\section*{Why do the derivatives of the wavefunction drop out of the Hellmann--Feynman theorem?}

\textbf{Question.} I describe one cation--anion bond of a model compound semiconductor by a two-level H\"uckel Hamiltonian, with site energies $\alpha_1$, $\alpha_2$ and a coupling $\beta$, and I put two electrons into the lower orbital. I want to get the population of site 1 from the total energy as $n_1=\partial E_{\rm tot}/\partial\alpha_1$, using the Hellmann--Feynman formula $dE/d\lambda=\langle\psi|\,dH/d\lambda\,|\psi\rangle$. But when I change $\alpha_1$ the orbital changes too, and the product rule applied to $E=\langle\psi|H|\psi\rangle$ gives me two more terms, which contain $d\psi/d\lambda$. Why do they not contribute? What has to be assumed about $H$ and $\psi$, and where does non-degeneracy come in? Can the cancellation be seen in numbers?

\textbf{Answer.} Because $H$ is Hermitian and $\psi$ is its eigenvector, your two extra terms add up to $E$ times the derivative of $\langle\psi|\psi\rangle$. Because $\psi$ is normalised for every $\lambda$, that derivative is zero. The vector $d\psi/d\lambda$ itself need not vanish, and in your bond it does not.

\subsection*{1. Premises}

The inner product $\langle\phi|\chi\rangle$ is antilinear in its first argument and linear in its second, and the norm is $\|\chi\|=\langle\chi|\chi\rangle^{1/2}$. The parameter $\lambda$ is real and runs over an open interval, and a prime means $d/d\lambda$. A vector that depends on $\lambda$ is called differentiable if its difference quotient converges in norm. The Hilbert space and its inner product do not depend on $\lambda$.

\textbf{(P1)} Each $H(\lambda)$ is self-adjoint on a dense domain $D$, and $D$ is the same for all $\lambda$.

\textbf{(P2)} For each fixed $\chi$ in $D$, the vector $H(\lambda)\chi$ is differentiable. Its derivative defines the operator $H'(\lambda)$ on $D$.

\textbf{(P3)} For each $\lambda$ there is a non-degenerate eigenvalue $E(\lambda)$ with a normalised eigenvector $\psi(\lambda)$ in $D$:
\begin{equation}\label{eq:eigen}
H(\lambda)\psi(\lambda)=E(\lambda)\psi(\lambda),\qquad \langle\psi(\lambda)|\psi(\lambda)\rangle=1 .
\end{equation}

\textbf{(P4)} The phase of $\psi(\lambda)$ can be, and has been, chosen so that $\psi(\lambda)$ is differentiable.

Self-adjointness in (P1) comprises two properties. The first is hermiticity,
\begin{equation}\label{eq:herm}
\langle\phi|H\chi\rangle=\langle H\phi|\chi\rangle\qquad\text{for all }\phi,\chi\in D .
\end{equation}
The second is that, if two vectors $\eta$ and $\xi$ satisfy $\langle H\chi|\eta\rangle=\langle\chi|\xi\rangle$ for all $\chi$ in $D$, then $\eta$ belongs to $D$ and $H\eta=\xi$. For a differential operator the boundary conditions are part of the definition of $D$. For a Hermitian matrix $D$ is the whole space, and (P1) holds automatically.

Putting $\phi=\chi=\psi$ in \eqref{eq:herm} gives $E=E^*$, so the eigenvalue is real. Differentiating \eqref{eq:herm} at fixed $\phi$ and $\chi$, which (P2) permits, shows that $H'$ is Hermitian on $D$ as well.

\subsection*{2. An identity for a finite change of the parameter}

Take two parameter values $\lambda$ and $\mu$. By (P1) the vector $\psi(\lambda)$ lies in the domain of $H(\mu)$, so $H(\mu)$ can be applied to it and then moved to the other side of the inner product. With the eigenvalue equation at $\mu$ and the reality of $E(\mu)$,
\begin{equation}\label{eq:left}
\langle\psi(\mu)|H(\mu)\psi(\lambda)\rangle=\langle H(\mu)\psi(\mu)|\psi(\lambda)\rangle=E(\mu)\langle\psi(\mu)|\psi(\lambda)\rangle .
\end{equation}
The eigenvalue equation at $\lambda$ gives directly
\begin{equation}\label{eq:right}
\langle\psi(\mu)|H(\lambda)\psi(\lambda)\rangle=E(\lambda)\langle\psi(\mu)|\psi(\lambda)\rangle .
\end{equation}
Subtracting \eqref{eq:right} from \eqref{eq:left} leaves
\begin{equation}\label{eq:finite}
[E(\mu)-E(\lambda)]\,\langle\psi(\mu)|\psi(\lambda)\rangle=\langle\psi(\mu)|[H(\mu)-H(\lambda)]\psi(\lambda)\rangle .
\end{equation}
This holds for any size of $\mu-\lambda$. It contains the difference of the energies and the difference of the Hamiltonians, but no difference of the eigenvectors.

\subsection*{3. The limit}

For $\mu\neq\lambda$ define
\begin{equation}
u_\mu=\frac{H(\mu)-H(\lambda)}{\mu-\lambda}\,\psi(\lambda),\qquad u=H'(\lambda)\psi(\lambda).
\end{equation}
The operators act here on the fixed vector $\psi(\lambda)$, so (P2) gives $\|u_\mu-u\|\to0$ as $\mu\to\lambda$. By (P4) the eigenvector is continuous, so $\|\psi(\mu)-\psi(\lambda)\|\to0$ too. Add and subtract $\langle\psi(\mu)|u\rangle$, and use the Cauchy--Schwarz inequality with $\|\psi(\mu)\|=1$:
\begin{equation}\label{eq:bound}
\bigl|\langle\psi(\mu)|u_\mu\rangle-\langle\psi(\lambda)|u\rangle\bigr|\le\|u_\mu-u\|+\|\psi(\mu)-\psi(\lambda)\|\,\|u\|\to0 .
\end{equation}
The same inequality controls the overlap:
\begin{equation}\label{eq:overlap}
\bigl|\langle\psi(\mu)|\psi(\lambda)\rangle-1\bigr|\le\|\psi(\mu)-\psi(\lambda)\|\to0 .
\end{equation}
The overlap is therefore non-zero for $\mu$ close enough to $\lambda$, and \eqref{eq:finite} may be divided by it and by $\mu-\lambda$:
\begin{equation}
\frac{E(\mu)-E(\lambda)}{\mu-\lambda}=\frac{\langle\psi(\mu)|u_\mu\rangle}{\langle\psi(\mu)|\psi(\lambda)\rangle}.
\end{equation}
By \eqref{eq:bound} the numerator on the right tends to $\langle\psi|H'\psi\rangle$, and by \eqref{eq:overlap} the denominator tends to 1. Hence $E(\lambda)$ is differentiable, and
\begin{equation}\label{eq:HF}
\boxed{\;\frac{dE}{d\lambda}=\Bigl\langle\psi(\lambda)\Bigm|\frac{dH}{d\lambda}\Bigm|\psi(\lambda)\Bigr\rangle\;}
\end{equation}
This is the Hellmann--Feynman theorem, valid under (P1)--(P4). No step required $E$ to be the lowest eigenvalue, so it covers excited states that meet the premises. If its right side is continuous in $\lambda$, integration gives
\begin{equation}\label{eq:integral}
E(\lambda_2)-E(\lambda_1)=\int_{\lambda_1}^{\lambda_2}\langle\psi(\lambda)|H'(\lambda)\psi(\lambda)\rangle\,d\lambda .
\end{equation}

\subsection*{4. What happens to the terms with $d\psi/d\lambda$}

Your product rule contains $H\psi'$, so it must first be shown that $\psi'$ lies in $D$. For a fixed $\chi$ in $D$, equations \eqref{eq:eigen} and \eqref{eq:herm} give $\langle H\chi|\psi\rangle=E\langle\chi|\psi\rangle$ at every $\lambda$. Each factor is differentiable: $H\chi$ by (P2), $\psi$ by (P4), and $E$ by Section 3. Therefore
\begin{equation}
\langle H'\chi|\psi\rangle+\langle H\chi|\psi'\rangle=E'\langle\chi|\psi\rangle+E\langle\chi|\psi'\rangle .
\end{equation}
Moving the Hermitian operator $H'$ onto $\psi$ and rearranging,
\begin{equation}
\langle H\chi|\psi'\rangle=\langle\chi|E'\psi+E\psi'-H'\psi\rangle\qquad\text{for all }\chi\in D .
\end{equation}
The second property of self-adjointness now says that $\psi'$ belongs to $D$ and that
\begin{equation}\label{eq:diffeq}
H'\psi+H\psi'=E'\psi+E\psi' .
\end{equation}
The right side is the derivative of $E\psi$, which equals $H\psi$. This proves the product rule $(H\psi)'=H'\psi+H\psi'$, and with it
\begin{equation}\label{eq:three}
E'=\langle\psi'|H\psi\rangle+\langle\psi|H'\psi\rangle+\langle\psi|H\psi'\rangle .
\end{equation}

In the first term the eigenvalue equation applies at once. In the third, hermiticity first moves $H$ to the left, which is allowed because both $\psi$ and $\psi'$ lie in $D$:
\begin{equation}
\langle\psi'|H\psi\rangle=E\langle\psi'|\psi\rangle,\qquad
\langle\psi|H\psi'\rangle=\langle H\psi|\psi'\rangle=E\langle\psi|\psi'\rangle .
\end{equation}
Their sum vanishes by normalisation:
\begin{equation}\label{eq:cancel}
E\bigl(\langle\psi'|\psi\rangle+\langle\psi|\psi'\rangle\bigr)=E\,\frac{d}{d\lambda}\langle\psi|\psi\rangle=0 .
\end{equation}
Thus \eqref{eq:three} reduces to \eqref{eq:HF}.

The two terms need not vanish separately. Normalisation makes the real part of $\langle\psi|\psi'\rangle$ zero, so $\langle\psi|\psi'\rangle=i\gamma$ with real $\gamma$, and the terms are $-i\gamma E$ and $+i\gamma E$. Replacing $\psi$ by $e^{ig(\lambda)}\psi$, with $g$ real and differentiable, changes $\gamma$ to $\gamma+g'$. It changes neither their sum nor $\langle\psi|H'\psi\rangle$, so the theorem is independent of the choice of phase.

Equation \eqref{eq:diffeq} also determines how the state changes. Let $\psi_k$ be a normalised eigenvector of $H$ with eigenvalue $E_k\neq E$, and hence orthogonal to $\psi$. The inner product of \eqref{eq:diffeq} with $\psi_k$ gives
\begin{equation}\label{eq:mixing}
\langle\psi_k|\psi'\rangle=\frac{\langle\psi_k|H'\psi\rangle}{E-E_k}.
\end{equation}
So the off-diagonal elements of $H'$ set the rate at which other eigenvectors mix into $\psi$, while its diagonal element sets the slope of the energy.

\subsection*{5. What the premises do}

\textbf{Non-degeneracy.} A non-degenerate eigenvalue fixes its normalised eigenvector up to a phase, so the right side of \eqref{eq:HF} has a single value. For a finite Hermitian matrix with continuously differentiable entries, non-degeneracy also implies (P4) locally. To prove this, let $f(\varepsilon,\lambda)=\det[\varepsilon-H(\lambda)]$, and let $E$ be a simple root at $\lambda_0$. At that root
\begin{equation}
\frac{\partial f}{\partial\varepsilon}=\prod_k(E-E_k)\neq0 ,
\end{equation}
where the product runs over the other eigenvalues. By the implicit function theorem the root continues as a continuously differentiable function $E(\lambda)$ near $\lambda_0$, and by continuity it stays simple.

Now take the adjugate of $E-H$, the transposed matrix of its cofactors. In an orthonormal eigenbasis $E-H$ is diagonal with one zero on the diagonal, so its adjugate has one non-zero entry, equal to the product above and standing at the position of that zero. The projector onto the eigenvector is therefore
\begin{equation}\label{eq:projector}
\Pi(\lambda)=\frac{\operatorname{adj}[E(\lambda)-H(\lambda)]}{\partial f/\partial\varepsilon\,\big|_{\varepsilon=E(\lambda)}} .
\end{equation}
Numerator and denominator are polynomials in $E$ and the entries of $H$, and the denominator is non-zero, so $\Pi$ is differentiable. The vector $\Pi(\lambda)\psi(\lambda_0)$ has norm 1 at $\lambda_0$ and stays non-zero nearby. Dividing it by its norm gives the differentiable eigenvector that (P4) asks for.

At a degeneracy an arbitrary eigenvector need not satisfy \eqref{eq:HF}. The matrix $H=\operatorname{diag}(\lambda,-\lambda)$ has eigenvalue branches with slopes $+1$ and $-1$. At $\lambda=0$ every vector $(\cos t,\sin t)^T$ is an eigenvector, and it gives $\langle H'\rangle=\cos2t$. For $t=\pi/4$ this is zero, which is the slope of neither branch.

\textbf{The common domain.} Consider the dimensionless differential expression $K=-\partial_x^2$ on $0\le x\le1$, with boundary conditions
\begin{equation}
\chi(1)=e^{i\lambda}\chi(0),\qquad \partial_x\chi(1)=e^{i\lambda}\,\partial_x\chi(0).
\end{equation}
The eigenfunctions are $e^{i(\lambda+2\pi m)x}$ with integer $m$, and the eigenvalues $(\lambda+2\pi m)^2$ are all distinct for $0<\lambda<\pi$. The state $\psi=e^{i\lambda x}$ has $E=\lambda^2$ and $E'=2\lambda$, although $K$ contains no $\lambda$ to differentiate.

Here the domain depends on $\lambda$, against (P1). The derivative $\psi'=ix\,e^{i\lambda x}$ vanishes at $x=0$ but not at $x=1$, so it violates the boundary conditions and \eqref{eq:herm} cannot be applied to it. The equation $K\psi'=E'\psi+E\psi'$ still holds pointwise. Taking its inner product with $\psi$ and integrating by parts twice,
\begin{equation}
\begin{aligned}
E'&=\langle\psi|K\psi'\rangle-\langle K\psi|\psi'\rangle\\
&=-\bigl[\psi^*\,\partial_x\psi'-(\partial_x\psi^*)\,\psi'\bigr]_0^1=-\bigl[i-2\lambda x\bigr]_0^1=2\lambda .
\end{aligned}
\end{equation}
The whole slope comes from the boundary term. The unitary substitution $\chi=e^{i\lambda x}\tilde\chi$ restores (P1): the functions $\tilde\chi$ obey periodic boundary conditions for every $\lambda$, and the operator becomes $\tilde H=(-i\partial_x+\lambda)^2$. Its derivative is $2(-i\partial_x+\lambda)$, whose expectation value in the state $\tilde\psi=1$ is $2\lambda$, in agreement with \eqref{eq:HF}.

\textbf{The eigenvalue equation.} Let $H$ be a Hermitian matrix and $\phi(\lambda)$ any normalised differentiable vector, with mean energy $W=\langle\phi|H\phi\rangle$. The product rule gives $W'=\langle\phi|H'\phi\rangle+2\operatorname{Re}\langle\phi'|H\phi\rangle$. Subtracting $2W\operatorname{Re}\langle\phi'|\phi\rangle$, which is zero by normalisation, turns this into
\begin{equation}\label{eq:trial}
W'=\langle\phi|H'\phi\rangle+2\operatorname{Re}\langle\phi'|(H-W)\phi\rangle .
\end{equation}
Hermiticity and normalisation thus leave a term proportional to the residual $(H-W)\phi$. For an eigenvector the residual is zero, and that term disappears whatever $\phi'$ is.

\subsection*{6. The two-level H\"uckel bond}

The model has one orbital $|1\rangle$ on the anion and one orbital $|2\rangle$ on the cation, with no coupling to other bonds. The two orbitals are orthonormal and do not depend on the parameters. In this basis the one-electron Hamiltonian is
\begin{equation}
H=\begin{pmatrix}\alpha_1&\beta\\ \beta&\alpha_2\end{pmatrix},
\end{equation}
where $\alpha_1$, $\alpha_2$ and $\beta<0$ are real and independent. Each partial derivative below holds the other two parameters fixed. With the abbreviations
\begin{equation}
\bar\alpha=\frac{\alpha_1+\alpha_2}{2},\qquad \Delta=\frac{\alpha_2-\alpha_1}{2},\qquad R=\sqrt{\Delta^2+\beta^2},
\end{equation}
the secular equation $(\alpha_1-E)(\alpha_2-E)=\beta^2$ becomes $(E-\bar\alpha)^2=R^2$, with roots $E_\pm=\bar\alpha\pm R$. Their separation $2R$ is at least $2|\beta|$, so both are non-degenerate. The matrix is Hermitian and linear in the parameters, so by Section 5 all four premises hold.

Two non-interacting electrons of opposite spin occupy the lower orbital $\psi_-=c_1|1\rangle+c_2|2\rangle$, whose coefficients are taken real. The total energy is defined as the sum of their orbital energies:
\begin{equation}\label{eq:Etot}
E_{\rm tot}=2E_-=\alpha_1+\alpha_2-2R .
\end{equation}
The site populations are defined by $n_1=2c_1^2$ and $n_2=2c_2^2$, and the bond order by $p=2c_1c_2$.

\textbf{Populations from the energy.} The derivatives of the Hamiltonian are
\begin{equation}
\frac{\partial H}{\partial\alpha_1}=|1\rangle\langle1|,\qquad
\frac{\partial H}{\partial\alpha_2}=|2\rangle\langle2|,\qquad
\frac{\partial H}{\partial\beta}=|1\rangle\langle2|+|2\rangle\langle1| .
\end{equation}
Their expectation values in $\psi_-$ are $c_1^2$, $c_2^2$ and $2c_1c_2$. Applying \eqref{eq:HF} to $E_-$ and multiplying by the two electrons gives
\begin{equation}\label{eq:HFpop}
\frac{\partial E_{\rm tot}}{\partial\alpha_1}=n_1,\qquad
\frac{\partial E_{\rm tot}}{\partial\alpha_2}=n_2,\qquad
\frac{\partial E_{\rm tot}}{\partial\beta}=2p .
\end{equation}
From the definition of $R$ we have $\partial R/\partial\alpha_1=-\Delta/(2R)$, $\partial R/\partial\alpha_2=\Delta/(2R)$ and $\partial R/\partial\beta=\beta/R$. Differentiating \eqref{eq:Etot} therefore yields
\begin{equation}\label{eq:pop}
n_1=1+\frac{\Delta}{R},\qquad n_2=1-\frac{\Delta}{R},\qquad p=\frac{|\beta|}{R},
\end{equation}
without any eigenvector having been calculated. The populations add up to 2, and the site with the lower energy holds the larger one.

\textbf{Populations from the eigenvector.} Define an angle $0<\theta<\pi$ by $\Delta=R\cos\theta$ and $|\beta|=R\sin\theta$. Then
\begin{equation}
H=\bar\alpha-R\begin{pmatrix}\cos\theta&\sin\theta\\ \sin\theta&-\cos\theta\end{pmatrix},
\end{equation}
and the angle-difference formulas show that the eigenvectors belonging to $E_-$ and $E_+$ are
\begin{equation}\label{eq:vectors}
\psi_-=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad
\psi_+=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.
\end{equation}
Hence $n_1=1+\cos\theta$, $n_2=1-\cos\theta$ and $p=\sin\theta$, which is \eqref{eq:pop} again.

\textbf{The cancellation.} Differentiating $\cot\theta=\Delta/|\beta|$ with respect to $\alpha_1$ gives $\partial\theta/\partial\alpha_1=\sin^2\theta/(2|\beta|)=|\beta|/(2R^2)$. By \eqref{eq:vectors},
\begin{equation}\label{eq:dpsi}
\frac{\partial\psi_-}{\partial\alpha_1}=\frac{|\beta|}{4R^2}\,\psi_+ .
\end{equation}
This agrees with \eqref{eq:mixing}, whose numerator is here $-\tfrac12\sin\theta$ and whose denominator is $-2R$. The orbital thus changes at first order in $\alpha_1$, and so do the populations and, for $\Delta\neq0$, the bond order:
\begin{equation}\label{eq:response}
\frac{\partial n_1}{\partial\alpha_1}=-\frac{\partial n_2}{\partial\alpha_1}=-\frac{\beta^2}{2R^3},\qquad
\frac{\partial p}{\partial\alpha_1}=\frac{|\beta|\Delta}{2R^3}.
\end{equation}
Written as an expectation value, the total energy is $E_{\rm tot}=\alpha_1n_1+\alpha_2n_2+2\beta p$. Its derivative is $\partial E_{\rm tot}/\partial\alpha_1=n_1+T_{\rm site}+T_{\rm bond}$, where the two terms that come from the change of the orbital are
\begin{equation}\label{eq:T}
\begin{aligned}
T_{\rm site}&=\alpha_1\frac{\partial n_1}{\partial\alpha_1}+\alpha_2\frac{\partial n_2}{\partial\alpha_1}=\frac{\beta^2\Delta}{R^3},\\
T_{\rm bond}&=2\beta\,\frac{\partial p}{\partial\alpha_1}=-\frac{\beta^2\Delta}{R^3}.
\end{aligned}
\end{equation}
For $\Delta>0$, raising $\alpha_1$ moves population to the higher site, which costs site energy. It also increases the bond order, which lowers the energy by the same amount at first order. This is \eqref{eq:cancel} expressed in the quantities of the bond.

\textbf{Finite shifts.} Raise $\alpha_1$ by $h>0$, and call the new angle $\theta_h$ and the change of the total energy $\delta E$. The Hamiltonian changes by $h|1\rangle\langle1|$, and the overlap of the old and new orbitals is $\cos[(\theta_h-\theta)/2]>0$. Identity \eqref{eq:finite} gives
\begin{equation}\label{eq:shift}
\delta E=2h\,\frac{\cos(\theta_h/2)\cos(\theta/2)}{\cos[(\theta_h-\theta)/2]} .
\end{equation}
By \eqref{eq:integral}, $\delta E$ is also the integral of $n_1$ over the shift. Since $n_1$ decreases strictly with $\alpha_1$ according to \eqref{eq:response},
\begin{equation}\label{eq:bracket}
h\,n_1(\alpha_1+h)<\delta E<h\,n_1(\alpha_1).
\end{equation}
To obtain the population from two energies, form the symmetric difference quotient
\begin{equation}\label{eq:Q}
Q(h)=\frac{E_{\rm tot}(\alpha_1+h)-E_{\rm tot}(\alpha_1-h)}{2h}.
\end{equation}
The even powers of $h$ cancel in the Taylor expansion of the numerator, which leaves $Q=n_1+(h^2/6)\,\partial^2n_1/\partial\alpha_1^2+O(h^4)$. One more derivative of \eqref{eq:response} gives $\partial^2n_1/\partial\alpha_1^2=-3\beta^2\Delta/(4R^5)$, so
\begin{equation}\label{eq:error}
Q(h)-n_1=-\frac{\beta^2\Delta}{8R^5}\,h^2+O(h^4).
\end{equation}

\subsection*{7. Numerical illustration}

Take the assumed model parameters $\alpha_1=-9$ eV, $\alpha_2=-5$ eV and $\beta=-3$ eV; all the numbers that follow belong to this model bond. They give $\Delta=2.0$ eV and $R=3.6056$ eV. The levels are $E_-=-10.6056$ eV and $E_+=-3.3944$ eV, and the total energy is $E_{\rm tot}=-21.2111$ eV.

The energy derivatives \eqref{eq:pop} give
\begin{equation}
n_1=1.554700,\qquad n_2=0.445300,\qquad p=0.832050.
\end{equation}
The eigenvector \eqref{eq:vectors} has $\theta=0.9828$ rad, $c_1=0.8817$ and $c_2=0.4719$. From the unrounded coefficient, $2c_1^2=1.554700$, the same anion population.

By \eqref{eq:dpsi} the derivative of the orbital has the norm $0.0577\ \mathrm{eV}^{-1}$, and by \eqref{eq:response} the anion population changes at the rate $-0.0960\ \mathrm{eV}^{-1}$. The two resulting contributions \eqref{eq:T} to the slope of the energy are $T_{\rm site}=0.3840$ and $T_{\rm bond}=-0.3840$, and their sum is zero.

The two contributions are mirror images of each other when plotted against $\alpha_1$ at fixed $\alpha_2=-5$ eV and $\beta=-3$ eV: they cancel at every site energy, although each vanishes only at $\alpha_1=\alpha_2$. The slope of the total energy, estimated by the quotient $Q(h)$ with $h=1$ eV, therefore follows the population $n_1$ alone, up to the small error \eqref{eq:error}, as site 1 goes from nearly full to nearly empty.

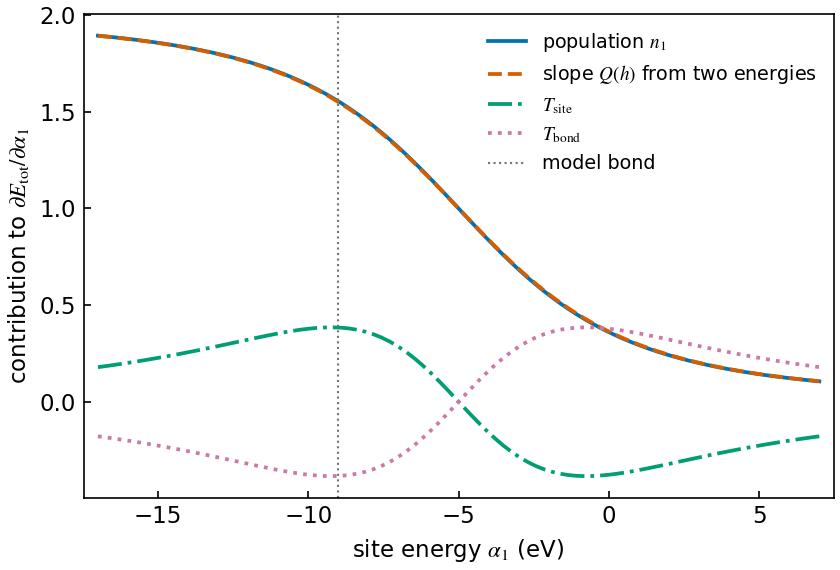

Evaluating \eqref{eq:Etot} at shifted site energies gives the quotients \eqref{eq:Q}. They approach $n_1$ from below, and the last column is the leading term of \eqref{eq:error}:
\begin{equation*}
\begin{array}{c|c|c|c}
h\ (\mathrm{eV}) & Q(h) & Q(h)-n_1 & -\beta^2\Delta\,h^2/(8R^5)\\ \hline
1 & 1.551023 & -0.003677 & -0.003693\\
0.5 & 1.553778 & -0.000922 & -0.000923\\
0.1 & 1.554663 & -0.000037 & -0.000037
\end{array}
\end{equation*}

Finally, raise the anion level by $h=1$ eV. The anion population falls to $1.4472$, so $0.1075$ of an electron moves to the cation. Subtracting the two total energies gives $\delta E=1.5029$ eV, and the overlap formula \eqref{eq:shift} gives $1.5029$ eV as well. As \eqref{eq:bracket} requires, this lies between $1.4472$ eV and $1.5547$ eV, the shift multiplied by the final and by the initial population of the anion.